\section*{Question: why does the log-normal width of a coagulating population tend to 1.32?}

I am modelling silicon nanoparticles that coagulate in a plasma afterglow. I take a size-independent coagulation coefficient and describe the population by a log-normal with the same zeroth, first and second volume moments. Whether I start with a narrow or a broad population, the geometric standard deviation of the diameter drifts towards about 1.32. Where does this number come from, how quickly is it approached, and does it mean that the size distribution itself becomes log-normal?

\section*{Answer}

For a constant coefficient your three moments obey closed equations, whose solution makes the ratio $M_0M_2/M_1^2$ tend to 2. A log-normal with this ratio has the diameter geometric standard deviation $\exp(\sqrt{\ln 2}/3)=1.32$. The distribution itself tends to an exponential in volume, so this number is the width of the matched log-normal and has to be distinguished from the width of the limiting distribution. Each of these statements is derived below.

\subsection*{1. Premises and notation}

Let $n(v,t)\,dv$ be the number of particles per unit gas volume whose volume lies between $v$ and $v+dv$ at time $t$. Define the volume moments
\begin{equation}
M_k(t)=\int_0^\infty v^k\,n(v,t)\,dv .
\label{eq:moments}
\end{equation}
Thus $M_0$ is the number concentration, $M_1$ is the particle volume fraction, and $\bar v=M_1/M_0$ is the mean particle volume. The premises are the following.

\begin{enumerate}
\item The population is spatially uniform in a fixed gas volume. There is no nucleation, surface growth, evaporation, fragmentation or loss to walls.
\item Collisions are binary and the partners are uncorrelated. Two distinct size classes with concentrations $n(u)\,du$ and $n(v)\,dv$ merge at the rate $K\,n(u)\,n(v)\,du\,dv$ per unit gas volume, where $K>0$ is independent of size and time.
\item Particles of volumes $u$ and $v$ merge into one sphere of volume $u+v$. The diameter $d$ of a particle is given by $v=\pi d^3/6$.
\item The moments $M_0$ to $M_3$ are finite and positive, and may be differentiated with respect to time under the integral sign.
\end{enumerate}

No shape is prescribed for the initial distribution. Write $N_0=M_0(0)$ and $v_0=\bar v(0)$. The geometric standard deviation of the diameter means the exponential of the standard deviation of $\ln d$, with each particle given equal weight.

Premises 1 to 3 give the Smoluchowski equation
\begin{equation}
\frac{\partial n(v,t)}{\partial t}
=\frac K2\int_0^v n(u,t)\,n(v-u,t)\,du
-K\,n(v,t)\int_0^\infty n(u,t)\,du .
\label{eq:smol}
\end{equation}
The first term creates particles of volume $v$ from pairs $(u,v-u)$; its factor $1/2$ compensates for the integral passing over each pair twice. The second term removes a particle of volume $v$ whenever it merges with a partner of any size.

\subsection*{2. Equations for the moments}

Multiply Eq.~\eqref{eq:smol} by a function $f(v)$ for which the integrals converge, and integrate over $v$. In the gain term substitute $w=v-u$. The Jacobian is 1, the region $0<u<v$ becomes the quadrant $u,w>0$, and $f(v)$ becomes $f(u+w)$; then rename $w$ as $v$. In the loss term the product $n(u)\,n(v)$ is symmetric, so $f(v)$ may be replaced by $[f(u)+f(v)]/2$. With the time argument suppressed, the result is
\begin{equation}
\frac{d}{dt}\int_0^\infty f\,n\,dv
=\frac K2\int_0^\infty\!\!\int_0^\infty
\bigl[f(u+v)-f(u)-f(v)\bigr]\,n(u)\,n(v)\,du\,dv .
\label{eq:weak}
\end{equation}
The bracket is the change in the sum of $f$ over all particles caused by one collision.

For $f=1$ the bracket is $-1$, for $f=v$ it is 0, and for $f=v^2$ it is $2uv$. In each case the double integral factorises into moments:
\begin{equation}
\frac{dM_0}{dt}=-\frac K2M_0^2,\qquad
\frac{dM_1}{dt}=0,\qquad
\frac{dM_2}{dt}=KM_1^2 .
\label{eq:odes}
\end{equation}
These three equations form a closed set, obtained without any assumption about the shape of $n$.

The first says that $d(1/M_0)/dt=K/2$, so $1/M_0=1/N_0+Kt/2$. The second gives $M_1=N_0v_0$ at all times. The right side of the third is therefore constant, and $M_2=M_2(0)+KN_0^2v_0^2\,t$. Introduce the dimensionless time and the initial moment ratio,
\begin{equation}
x=\frac{KN_0t}{2},\qquad h_0=\frac{M_2(0)}{N_0v_0^2} .
\label{eq:x}
\end{equation}
The solutions then read
\begin{equation}
M_0=\frac{N_0}{1+x},\qquad
M_1=N_0v_0,\qquad
M_2=N_0v_0^2\,(h_0+2x).
\label{eq:sol}
\end{equation}
The concentration has halved at $x=1$, that is, at the time $\tau=2/(KN_0)$.

\subsection*{3. The moment ratio tends to 2}

Define
\begin{equation}
h=\frac{M_0M_2}{M_1^2}=1+\frac{\mathrm{Var}(v)}{\bar v^2}.
\label{eq:hdef}
\end{equation}
The second form follows from $\mathrm{Var}(v)=M_2/M_0-\bar v^2$. It shows that $h\ge1$, with equality for particles of a single size, and that $h$ measures the width relative to the mean. Inserting Eq.~\eqref{eq:sol},
\begin{equation}
h(x)=\frac{h_0+2x}{1+x}=2+\frac{h_0-2}{1+x}.
\label{eq:h}
\end{equation}
Hence $h\to2$ for every finite $h_0$. Since $dh/dx=(2-h_0)/(1+x)^2$, the ratio rises monotonically if $h_0<2$, falls monotonically if $h_0>2$, and stays constant if $h_0=2$. Its distance from 2 is proportional to the surviving number fraction $M_0/N_0=1/(1+x)$.

The origin of the 2 can be read from Eq.~\eqref{eq:sol}. The number-weighted mean volume is $M_1/M_0=v_0(1+x)$, and the volume-weighted mean volume is $M_2/M_1=v_0(h_0+2x)$. Both grow linearly in time, the second twice as fast as the first, and $h$ is their quotient.

\subsection*{4. Matching a log-normal}

A log-normal with concentration $N$, median volume $v_g$ and standard deviation $s$ of $\ln v$ is
\begin{equation}
\tilde n(v)=\frac{N}{\sqrt{2\pi}\,s\,v}
\exp\!\left[-\frac{\ln^2(v/v_g)}{2s^2}\right].
\label{eq:ln}
\end{equation}
To find its moments substitute $z=\ln(v/v_g)/s$ and complete the square, $ksz-z^2/2=k^2s^2/2-(z-ks)^2/2$. The remaining Gaussian integrates to 1, so
\begin{equation}
\tilde M_k=\frac{Nv_g^k}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{ksz-z^2/2}\,dz
=Nv_g^k\,e^{k^2s^2/2}.
\label{eq:lnmom}
\end{equation}
Matching means requiring $\tilde M_k=M_k$ for $k=0,1,2$. The condition for $k=0$ fixes $N$. In the combination $\tilde M_0\tilde M_2/\tilde M_1^2$ both $N$ and $v_g$ cancel, leaving $e^{2s^2-s^2}=e^{s^2}$, which fixes $s$. The condition for $k=1$ then fixes $v_g$:
\begin{equation}
N=M_0,\qquad s^2=\ln h,\qquad v_g=\frac{\bar v}{\sqrt h}.
\label{eq:match}
\end{equation}
The match exists and is unique for $h>1$; the case $h=1$ is its limit $s\to0$.

By premise 3, $\ln v=\ln(\pi/6)+3\ln d$. For the matched distribution $\ln d$ is therefore normally distributed with standard deviation $s/3$. Its diameter geometric standard deviation $\sigma_g$ obeys $\ln\sigma_g=s/3$, or equivalently $h=\exp(9\ln^2\sigma_g)$. With Eq.~\eqref{eq:h},
\begin{equation}
\sigma_g(x)=\exp\!\left[\frac13\sqrt{\ln\frac{h_0+2x}{1+x}}\,\right].
\label{eq:sigma}
\end{equation}
This is a continuous function of $h$, so the limit is
\begin{equation}
\sigma_\infty=\lim_{x\to\infty}\sigma_g
=\exp\!\left(\frac{\sqrt{\ln2}}{3}\right)=1.320.
\label{eq:limit}
\end{equation}
It contains neither $K$ nor $N_0$ nor any property of the initial distribution. Because $\sigma_g$ increases with $h$, a population that starts with $\sigma_g<\sigma_\infty$ broadens towards the limit, and one that starts with $\sigma_g>\sigma_\infty$ narrows towards it.

The matched median diameter $d_g=(6v_g/\pi)^{1/3}$ follows from Eq.~\eqref{eq:match} and $\bar v=v_0(1+x)$. With initial value $d_{g0}$,
\begin{equation}
d_g(x)=d_{g0}\,(1+x)^{1/3}\left(\frac{h_0}{h(x)}\right)^{1/6}.
\label{eq:dg}
\end{equation}
The particles thus keep growing, as $t^{1/3}$ at long times, while the relative width settles.

\subsection*{5. How quickly the limit is approached}

Differentiating $\sigma_g=\exp(\sqrt{\ln h}/3)$ gives $d\sigma_g/dh=\sigma_g/(6h\sqrt{\ln h})$. A Taylor expansion about $h=2$, with $h-2$ taken from Eq.~\eqref{eq:h}, yields
\begin{equation}
\sigma_g-\sigma_\infty
=\frac{\sigma_\infty}{12\sqrt{\ln2}}\,\frac{h_0-2}{1+x}
+O\!\left((1+x)^{-2}\right).
\label{eq:approach}
\end{equation}
For $h_0\ne2$ the distance from the limit decays as $1/t$.

To find when a chosen width $\sigma_*$ between the initial value and $\sigma_\infty$ is reached, set $h_*=\exp(9\ln^2\sigma_*)$. Equation~\eqref{eq:h} becomes $h_*(1+x)=h_0+2x$, which is linear in $x$. Its solution gives the time
\begin{equation}
t_*=\tau\,\frac{h_*-h_0}{2-h_*}.
\label{eq:tstar}
\end{equation}

\subsection*{6. The distribution does not become log-normal}

The third moment was not used in the match, so it can test the shape. For $f=v^3$ the bracket in Eq.~\eqref{eq:weak} is $3u^2v+3uv^2$, which gives $dM_3/dt=3KM_1M_2$. By Eqs.~\eqref{eq:x} and \eqref{eq:sol} this is $dM_3/dx=6N_0v_0^3(h_0+2x)$. Integrating, and writing $g_0=M_3(0)/(N_0v_0^3)$,
\begin{equation}
g\equiv\frac{M_0^2M_3}{M_1^3}=\frac{g_0+6h_0x+6x^2}{(1+x)^2}\longrightarrow6 .
\label{eq:g}
\end{equation}
For the matched log-normal, Eq.~\eqref{eq:lnmom} makes the same combination equal to $e^{3s^2}=h^3$, which tends to 8. The two third moments therefore remain different in the limit.

The limiting shape follows from a further use of Eq.~\eqref{eq:weak}. Take $f=1-e^{-pv}$ with $p>0$, and define $\Phi(p,t)=\int_0^\infty(1-e^{-pv})\,n\,dv$, with initial value $\Phi_0(p)$. The bracket is $-(1-e^{-pu})(1-e^{-pv})$, so
\begin{equation}
\frac{\partial\Phi}{\partial t}=-\frac K2\Phi^2,\qquad
\frac1{\Phi(p,t)}=\frac1{\Phi_0(p)}+\frac{Kt}{2}.
\label{eq:phi}
\end{equation}
Measure volumes by $\eta=v/\bar v$, and put $p=q/\bar v$ with $q>0$ fixed. Multiply the second relation by $M_0$, using $M_0=M_1p/q$ in the first term on the right and $M_0Kt/2=x/(1+x)$ in the second:
\begin{equation}
\frac{M_0}{\Phi}=\frac1q\,\frac{M_1p}{\Phi_0(p)}+\frac{x}{1+x}.
\label{eq:ratio}
\end{equation}
As $x\to\infty$, $\bar v$ grows without bound and $p\to0$. The function $(1-e^{-pv})/p$ lies between 0 and $v$ and tends to $v$, so dominated convergence gives $\Phi_0(p)/p\to M_1$. Hence $M_0/\Phi\to1/q+1$, and the number average of $e^{-q\eta}$ obeys
\begin{equation}
\langle e^{-q\eta}\rangle=1-\frac{\Phi}{M_0}
\longrightarrow\frac1{1+q}=\int_0^\infty e^{-q\eta}\,e^{-\eta}\,d\eta .
\label{eq:laplace}
\end{equation}
By the continuity theorem for Laplace transforms of probability distributions, $\eta$ converges in distribution to the exponential density $e^{-\eta}$. The moments of this density are $\langle\eta^k\rangle=\Gamma(1+k)$, which reproduces the limits 2 and 6 found for $h$ and $g$.

The function $\ln\langle\eta^k\rangle=\ln\Gamma(1+k)$ generates the cumulants of $\ln\eta$. Its second derivative at $k=0$ is the variance of $\ln\eta$, namely $\sum_{j=1}^\infty j^{-2}=\pi^2/6$. Dividing the standard deviation by 3 to pass from volume to diameter, the limiting distribution has the geometric standard deviation
\begin{equation}
\sigma_{\mathrm{exp}}=\exp\!\left(\frac{\pi}{3\sqrt6}\right)=1.533,
\label{eq:sexp}
\end{equation}
which is larger than $\sigma_\infty$. The matched width also depends on which moments are matched: using $M_0$, $M_1$ and $M_3$ requires $e^{3s^2}=6$ in the limit and gives $\exp[\sqrt{(\ln6)/3}/3]=1.294$. Equation~\eqref{eq:limit} is thus a statement about the log-normal matched to $M_0$, $M_1$ and $M_2$, valid under premises 1 to 4.

\subsection*{7. Numerical illustration: a model afterglow}

Consider electrically neutral silicon spheres that obey premises 1 to 4 from the moment $t=0$ at which the plasma is switched off. Assume a concentration $N_0=10^{10}\ \mathrm{cm^{-3}}$ and a coefficient $K=10^{-9}\ \mathrm{cm^3\,s^{-1}}$. Assume also an initially log-normal population with $d_{g0}=10\ \mathrm{nm}$ and $\sigma_g(0)=1.1$. These four values are parameters of a model, and the results below belong to that model.

The halving time is $\tau=0.200\ \mathrm{s}$, and the initial ratio is $h_0=\exp[9\ln^2\sigma_g(0)]=1.085$. Equations~\eqref{eq:sol}, \eqref{eq:h}, \eqref{eq:sigma} and \eqref{eq:dg} give:

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $x$ & $M_0/N_0$ & $h$ & $\sigma_g$ & $d_g$ (nm) \\
\hline
0 & 0 & 1 & 1.085 & 1.100 & 10.0 \\
0.2 & 1 & 0.500 & 1.543 & 1.245 & 11.9 \\
1 & 5 & 0.167 & 1.848 & 1.298 & 16.6 \\
4 & 20 & 0.0476 & 1.956 & 1.314 & 25.0 \\
20 & 100 & 0.00990 & 1.991 & 1.319 & 42.1 \\
\hline
\end{tabular}
\end{center}

Since $h_0<2$, the matched width rises towards its limit. For the target $\sigma_*=1.3$ one has $h_*=1.858$, and Eq.~\eqref{eq:tstar} gives $t_*=1.09\ \mathrm{s}$. By then the number concentration has fallen to the fraction 0.155 of its initial value.

How quickly do narrow and broad populations arrive at the same matched width? The figure shows $\sigma_g$ from Eq.~\eqref{eq:sigma} against time for the model's $\sigma_g(0)=1.1$ and for three broader starts, all with the halving time $\tau=0.200\ \mathrm{s}$. The two narrow populations broaden and the two broad ones narrow over many halving times, the broadest arriving last, and all settle at $\sigma_\infty=1.32$, below the width $\sigma_{\mathrm{exp}}=1.53$ of the limiting distribution itself.

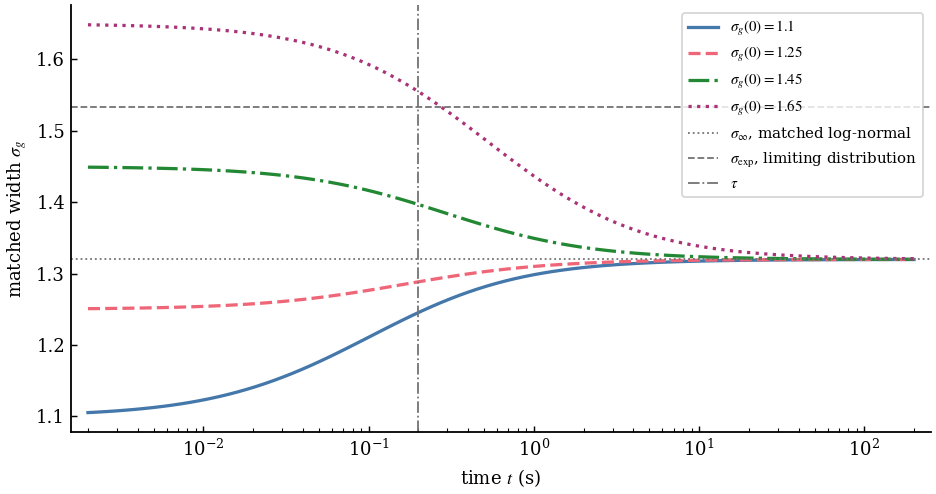

At $t=20\ \mathrm{s}$ the matched median diameter has grown by a factor of 4.21, and $\sigma_g$ lies 0.0012 below $\sigma_\infty$. At the same time Eq.~\eqref{eq:g}, with $g_0=h_0^3$ for the log-normal start, gives $g=5.95$, whereas the matched log-normal has $h^3=7.89$. The model population has then come within one percent of the limiting matched width 1.32, while its third moment is 0.753 times that of the log-normal used to describe it.